\section*{Ge:B: the hole contribution to the lattice strain, inferred from lattice measurements}

\subsection*{Problem}

A germanium layer, doped with boron during epitaxy, is coherent with an undoped Ge(001) substrate. Its boron concentration is $N=4.0 \times 10^{20}\ \mathrm{cm^{-3}}$. Five pieces of the wafer are treated so that different fractions of the boron are electrically inactive. All pieces have the same $N$, and each active boron atom supplies one hole. For each piece a Hall measurement gives the hole concentration $p$, and X-ray diffraction gives $\varepsilon_\perp=(a_\perp-a_0)/a_0$, where $a_\perp$ is the lattice parameter of the layer along the surface normal and $a_0$ is that of the substrate. The readings are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccccc}
\hline
piece $i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$p_i/(10^{20}\,\mathrm{cm^{-3}})$ & $4.0$ & $3.2$ & $2.4$ & $1.6$ & $0.8$\\
$10^{3}\,\varepsilon_{\perp,i}$ & $-4.32$ & $-4.54$ & $-4.72$ & $-4.85$ & $-5.06$\\
\hline
\end{tabular}
\end{center}

Each reading has a random standard error, $\sigma_p=1 \times 10^{19}\ \mathrm{cm^{-3}}$ or $\sigma_\varepsilon=2 \times 10^{-5}$. All Hall readings also share one calibration factor with a relative standard error $u_H=10\,\%$, and $N$ has a relative standard error $u_N=5\,\%$. The elastic constants of Ge are $C_{11}=129$ GPa, $C_{12}=48$ GPa and $C_{44}=67$ GPa (compiled values, Råsander 2015). Each is assigned an assumed relative standard error $u_C=2\,\%$. All these errors are independent and are to be propagated to first order.

Use the following model.
\begin{enumerate}
\item Strain is small and is measured from the lattice of undoped Ge, with expansion positive. The crystal is cubic and linearly elastic, with the elastic constants of the undoped solid. Energy terms due to doping are kept to first order in the strain. Concentrations are counted per unstrained volume and do not change with strain.
\item A change of volume shifts each band rigidly with its edge. The absolute volume deformation potentials are $a_c=dE_c/d\ln V$ and $a_v=dE_v/d\ln V$. Both $E_c$ and $E_v$ are electron energies, measured from a reference that does not move with strain, so $a_v>0$ means that the valence edge rises on expansion.
\item Every boron atom, active or not, has the same size effect: without the carrier term, a free crystal would take the linear strain $\beta N$ in each direction.
\item The layer is uniform and electrically neutral. The substrate is rigid and fixes the in-plane lattice parameter, and the surface is free of stress.
\end{enumerate}

(a) Find the strain of a free crystal containing $n$ electrons and $p$ holes per unit volume. (b) Find $\varepsilon_\perp$ for the coherent layer. (c) Infer $a_v$ and $\beta$. (d) Derive their standard errors. (e) Split the free-crystal strain of material with the Hall reading $p_0=4.0 \times 10^{20}\ \mathrm{cm^{-3}}$ into its size and hole parts, with errors. (f) Find how the inferred $a_v$ changes when premise 3 is relaxed, and when the rigid band of premise 2 is replaced by a hole gas of fixed mass.

\subsection*{Solution}

\paragraph{(a) Strain of the free crystal.}
The elastic energy per unit unstrained volume is
\begin{equation}\label{eq:el}
\begin{split}
f_{\rm el}={}&\tfrac12C_{11}\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2\right)
+C_{12}\left(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}\right)\\
&+2C_{44}\left(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2\right).
\end{split}
\end{equation}
In cubic symmetry a scalar that is linear in the strain is proportional to the trace $\Delta=\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}$, which equals $\delta\ln V$ to first order. The doping terms are therefore multiples of $\Delta$.

At fixed carrier number a rigid shift of a band leaves its occupations and its entropy unchanged. Each conduction electron thus adds $a_c\Delta$ to the free energy. The energy of the filled valence band is already contained in $f_{\rm el}$. A hole is an electron missing from that band, so each hole adds $-a_v\Delta$. We write the size term as $-3B\beta N\Delta$, with the bulk modulus $B=(C_{11}+2C_{12})/3$. The total is
\begin{equation}\label{eq:f}
f=f_{\rm el}-P\Delta,\qquad P=3B\beta N-a_c n+a_v p .
\end{equation}
Setting the derivatives of $f$ to zero makes the shear strains vanish and gives
\begin{equation}
C_{11}\varepsilon_{xx}+C_{12}\left(\varepsilon_{yy}+\varepsilon_{zz}\right)=P
\end{equation}
together with its two cyclic permutations. The stationary point is the minimum, because $C_{11}-C_{12}$, $C_{11}+2C_{12}$ and $C_{44}$ are positive. It is isotropic, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=e$, with $3Be=P$:
\begin{equation}\label{eq:free}
e=\beta N-\frac{a_c\,n}{3B}+\frac{a_v\,p}{3B}.
\end{equation}
The first term reproduces premise 3. The other two are the free-carrier contributions to the linear strain; the volume strain is $3e$. For $a_v>0$ holes expand the crystal, since raising the valence edge lowers the energy cost of removing electrons from it. From here on $n=0$.

\paragraph{(b) The coherent layer.}
The substrate imposes $\varepsilon_{xx}=\varepsilon_{yy}=0$, and $\varepsilon_{zz}=\varepsilon_\perp$ is free. Equations \eqref{eq:el} and \eqref{eq:f} reduce to $f=\tfrac12C_{11}\varepsilon_\perp^2-P\varepsilon_\perp$, with the minimum at
\begin{equation}\label{eq:perp}
\varepsilon_\perp=\frac{3B\beta N+a_v p}{C_{11}}=Ke,\qquad
K=\frac{3B}{C_{11}}=1+\frac{2C_{12}}{C_{11}} .
\end{equation}
The compiled constants give $B=75$ GPa and $K=1.744$. A measured $\varepsilon_\perp$ is divided by $K$ to obtain the strain $e$ of the free crystal.

\paragraph{(c) Inversion.}
In a series of fully active layers, $p=N$, Eq.~\eqref{eq:perp} becomes $\varepsilon_\perp=(3B\beta+a_v)N/C_{11}$. Such a series fixes the sum $3B\beta+a_v$ and leaves its two terms undetermined. In the present series $p$ varies at fixed $N$, and the model is a straight line:
\begin{equation}\label{eq:line}
\varepsilon_\perp=b+sp,\qquad a_v=C_{11}s,\qquad \beta=\frac{b}{KN}.
\end{equation}
The slope and the intercept determine the two parameters separately, and neither $N$ nor $C_{12}$ enters $a_v$.

All points have the same random errors and receive equal weights. Let a bar denote the mean over the five pieces. Minimising $\sum_i(\varepsilon_{\perp,i}-b-sp_i)^2$ with respect to $b$ and $s$ gives
\begin{equation}\label{eq:fit}
s=\sum_i w_i\,\varepsilon_{\perp,i},\qquad b=\bar\varepsilon_\perp-s\bar p,
\end{equation}
where
\begin{equation}
w_i=\frac{p_i-\bar p}{S},\qquad S=\sum_i(p_i-\bar p)^2 .
\end{equation}
The data have $\bar p=2.40 \times 10^{20}\ \mathrm{cm^{-3}}$, $S=6.40 \times 10^{40}\ \mathrm{cm^{-6}}$ and $\bar\varepsilon_\perp=-0.004698$. Hence $s=2.237 \times 10^{-24}\ \mathrm{cm^3}$ and $b=-0.005235$, and Eq.~\eqref{eq:line} yields
\begin{equation}
a_v=1.80\ \mathrm{eV},\qquad \beta=-7.50 \times 10^{-24}\ \mathrm{cm^3}.
\end{equation}
In the model fitted to these data the boron atoms contract the lattice and the holes expand it.

The five readings are compared in the figure with the fitted line $\varepsilon_\perp=b+sp$ and with the constant strain $b=K\beta N$ that the size effect alone would give, all at $N=4.0 \times 10^{20}\ \mathrm{cm^{-3}}$. The readings follow the rising line, whose slope is $a_v/C_{11}$ and whose extrapolation to $p=0$ fixes $\beta$. The gap between the two lines is the hole contribution to $\varepsilon_\perp$; it reaches $8.9 \times 10^{-4}$ at full activation, $p=N$, and so offsets only part of the contraction.

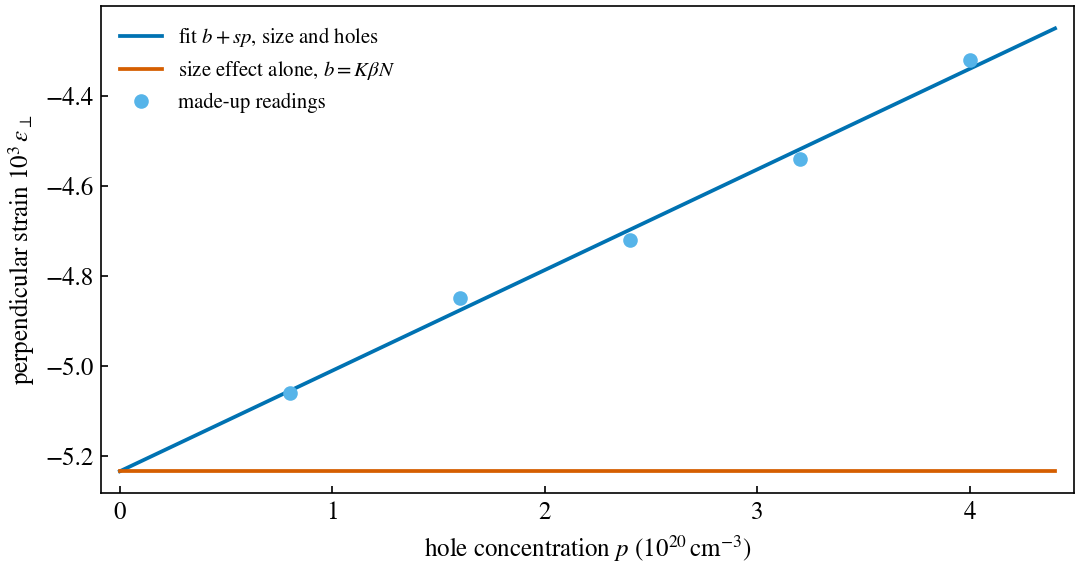

\paragraph{(d) Propagation of the errors.}
\emph{Random errors.} Start from points on the line and give them errors $\delta\varepsilon_i$ and $\delta p_i$. Point $i$ then lies above the line by
\begin{equation}\label{eq:sig}
d_i=\delta\varepsilon_i-s\,\delta p_i,\qquad
\operatorname{var}d_i=\sigma^2=\sigma_\varepsilon^2+s^2\sigma_p^2 .
\end{equation}
The Hall error is equivalent to a strain error $s\sigma_p=2.2 \times 10^{-5}$, and $\sigma=3.0 \times 10^{-5}$. A displacement along the line does not change the fit, so to first order Eq.~\eqref{eq:fit} gives
\begin{equation}
\delta s=\sum_i w_i d_i,\qquad
\delta b=\sum_i\left(\tfrac15-\bar p\,w_i\right)d_i .
\end{equation}
The $d_i$ are independent, and the weights obey $\sum_i w_i=0$ and $\sum_i w_i^2=1/S$. Averaging the squares and the product of $\delta s$ and $\delta b$ therefore gives
\begin{equation}\label{eq:cov}
\sigma_s^2=\frac{\sigma^2}{S},\qquad
\sigma_b^2=\sigma^2\left(\frac15+\frac{\bar p^{\,2}}{S}\right),\qquad
\operatorname{cov}(b,s)=-\frac{\bar p\,\sigma^2}{S}.
\end{equation}
Numerically, $\sigma_s/s=5.3\,\%$ and $\sigma_b/|b|=0.60\,\%$. The correlation coefficient $\operatorname{cov}(b,s)/(\sigma_b\sigma_s)$ is $-0.90$. It is negative because a steeper line through the centre of the data meets the axis $p=0$ lower down.

The residuals $r_i=\varepsilon_{\perp,i}-b-sp_i$ give $\chi^2=\sum_i r_i^2/\sigma^2=2.3$. Five points and two parameters leave three degrees of freedom, for which the expected value of $\chi^2$ is 3. The scatter is thus consistent with a straight line and the stated errors.

\emph{Common errors.} If all Hall readings are too large by a factor $1+\eta$, then $\bar p$ is multiplied by $1+\eta$ and each $w_i$ is divided by it. The slope becomes $s/(1+\eta)$, while the intercept and the residuals stay the same. The calibration error therefore enters $a_v$, leaves $\beta$ untouched and cannot be seen in $\chi^2$.

The elastic constants enter $\beta$ through $K$. Differentiating its definition in Eq.~\eqref{eq:perp} gives
\begin{equation}
\frac{\delta K}{K}=\frac{2C_{12}}{C_{11}+2C_{12}}\left(\frac{\delta C_{12}}{C_{12}}-\frac{\delta C_{11}}{C_{11}}\right),
\end{equation}
so the relative standard error of $K$ is $u_K=2\sqrt2\,C_{12}u_C/(C_{11}+2C_{12})=1.2\,\%$. Both parameters in Eq.~\eqref{eq:line} are products or quotients of independent factors, whose relative variances add:
\begin{equation}\label{eq:budget}
\left(\frac{\sigma_{a_v}}{a_v}\right)^2=\frac{\sigma_s^2}{s^2}+u_H^2+u_C^2,\qquad
\left(\frac{\sigma_\beta}{\beta}\right)^2=\frac{\sigma_b^2}{b^2}+u_N^2+u_K^2 .
\end{equation}
The relative errors are $11.5\,\%$ for $a_v$ and $5.2\,\%$ for $\beta$, that is,
\begin{equation}\label{eq:result}
a_v=(1.80\pm0.21)\ \mathrm{eV},\qquad
\sigma_\beta=3.9 \times 10^{-25}\ \mathrm{cm^3}.
\end{equation}
The largest term in the error of $a_v$ is the Hall calibration. The largest term in the error of $\beta$ is the boron concentration.

\paragraph{(e) Size part and hole part.}
Evaluate the fitted line at the Hall reading $p_0=4.0 \times 10^{20}\ \mathrm{cm^{-3}}$, taken as a fixed value on the scale of the Hall measurement. By Eqs.~\eqref{eq:free} and \eqref{eq:line} the two parts of the strain of the free crystal are
\begin{equation}
e_{\rm size}=\beta N=\frac{b}{K},\qquad
e_{\rm hole}=\frac{a_v p_0}{3B}=\frac{s\,p_0}{K}.
\end{equation}
The error of $N$ drops out of $e_{\rm size}$. The Hall calibration drops out of $e_{\rm hole}$, because $p_0$ is a Hall reading: it is $1+\eta$ times the true hole concentration, while the fitted slope is divided by $1+\eta$. The random errors of the two parts are $\sigma_b/K$ and $p_0\sigma_s/K$. For their sum the covariance in Eq.~\eqref{eq:cov} has to be included:
\begin{equation}
\sigma_e^2=\frac{\sigma_b^2+p_0^2\sigma_s^2+2p_0\operatorname{cov}(b,s)}{K^2}
=\frac{\sigma^2}{K^2}\left[\frac15+\frac{(p_0-\bar p)^2}{S}\right].
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
 & $10^3\times$ strain & $10^3\times$ random error\\
\hline
size part & $-3.001$ & $0.018$\\
hole part & $0.513$ & $0.027$\\
sum $e$ & $-2.488$ & $0.013$\\
\hline
\end{tabular}
\end{center}

All three strains also share the relative error $u_K$. Owing to the negative covariance, the random error of the sum is smaller than that of either part. The holes cancel $17\,\%$ of the contraction due to atomic size. Attributing the whole strain to size would give the apparent coefficient $e/N=-6.22 \times 10^{-24}\ \mathrm{cm^3}$, whose magnitude falls short of $|\beta|$ by that same percentage.

\paragraph{(f) Dependence on the premises.}
\emph{Unequal size effects.} Give active boron the coefficient $\beta_{\rm a}$ and inactive boron the coefficient $\beta_{\rm in}$. Their concentrations are $p$ and $N-p$, so $\beta N$ is replaced by $\beta_{\rm a}p+\beta_{\rm in}(N-p)$ and Eq.~\eqref{eq:perp} becomes
\begin{equation}\label{eq:bias}
\varepsilon_\perp=\frac{3B\beta_{\rm in}N}{C_{11}}+\frac{a_v+3B(\beta_{\rm a}-\beta_{\rm in})}{C_{11}}\,p .
\end{equation}
This is again a straight line, so the residuals cannot test premise 3. The intercept now measures $\beta_{\rm in}$, and $C_{11}s$ measures $a_v+3B(\beta_{\rm a}-\beta_{\rm in})$. A difference $\beta_{\rm a}-\beta_{\rm in}$ of magnitude $\sigma_{a_v}/(3B)=1.5 \times 10^{-25}\ \mathrm{cm^3}$, which is $2.0\,\%$ of the fitted $|\beta|$, shifts the inferred $a_v$ by one standard error. A positive difference of $17\,\%$ of $|\beta|$ would produce the whole observed slope with $a_v=0$.

\emph{Hole gas of fixed mass.} Restore premise 3, and let the holes fill one isotropic, parabolic, spin-degenerate band at zero temperature. Its mass is independent of strain and has the assumed value $m^*=0.35\,m_e$, where $m_e$ is the free-electron mass. The Fermi energy, counted from the edge into the band, is
\begin{equation}
E_F(p)=\frac{\hbar^2}{2m^*}\left(3\pi^2p\right)^{2/3},
\end{equation}
which is $0.566$ eV at $p_0$. The mean kinetic energy per hole is $\tfrac35E_F$, and at fixed hole number it varies as $V^{-2/3}$. The kinetic energy per unit unstrained volume is therefore
\begin{equation}
\tfrac35\,pE_F\,(1+\Delta)^{-2/3}=\tfrac35\,pE_F-\tfrac25\,pE_F\,\Delta+O(\Delta^2).
\end{equation}
Comparison with Eq.~\eqref{eq:f} shows that $P$ gains the pressure $\tfrac25pE_F$, so each $\varepsilon_{\perp,i}$ gains $\tfrac25p_iE_F(p_i)/C_{11}$. The slope in Eq.~\eqref{eq:fit} is linear in the strains, and hence
\begin{equation}
C_{11}s=a_v+\delta_F,\qquad
\delta_F=\frac25\sum_i w_i\,p_iE_F(p_i)=0.26\ \mathrm{eV}.
\end{equation}
In this model the same data give $a_v=1.54$ eV, a shift larger than the standard error in Eq.~\eqref{eq:result}. The added strain varies as $p^{5/3}$, but over the five pieces its root-mean-square departure from its own best straight line is $5.1 \times 10^{-6}$, less than a fifth of $\sigma$. The data therefore do not resolve the curvature that distinguishes the two band models.

\paragraph{Answer.}
Under premises 1 to 4 the made-up data give $a_v=(1.80\pm0.21)$ eV and $\beta=-7.50 \times 10^{-24}\ \mathrm{cm^3}$, the latter with a relative standard error of $5.2\,\%$. At $p_0=4.0 \times 10^{20}\ \mathrm{cm^{-3}}$ the holes contribute the linear strain $a_vp_0/(3B)=5.13 \times 10^{-4}$ to a total of $-0.00249$.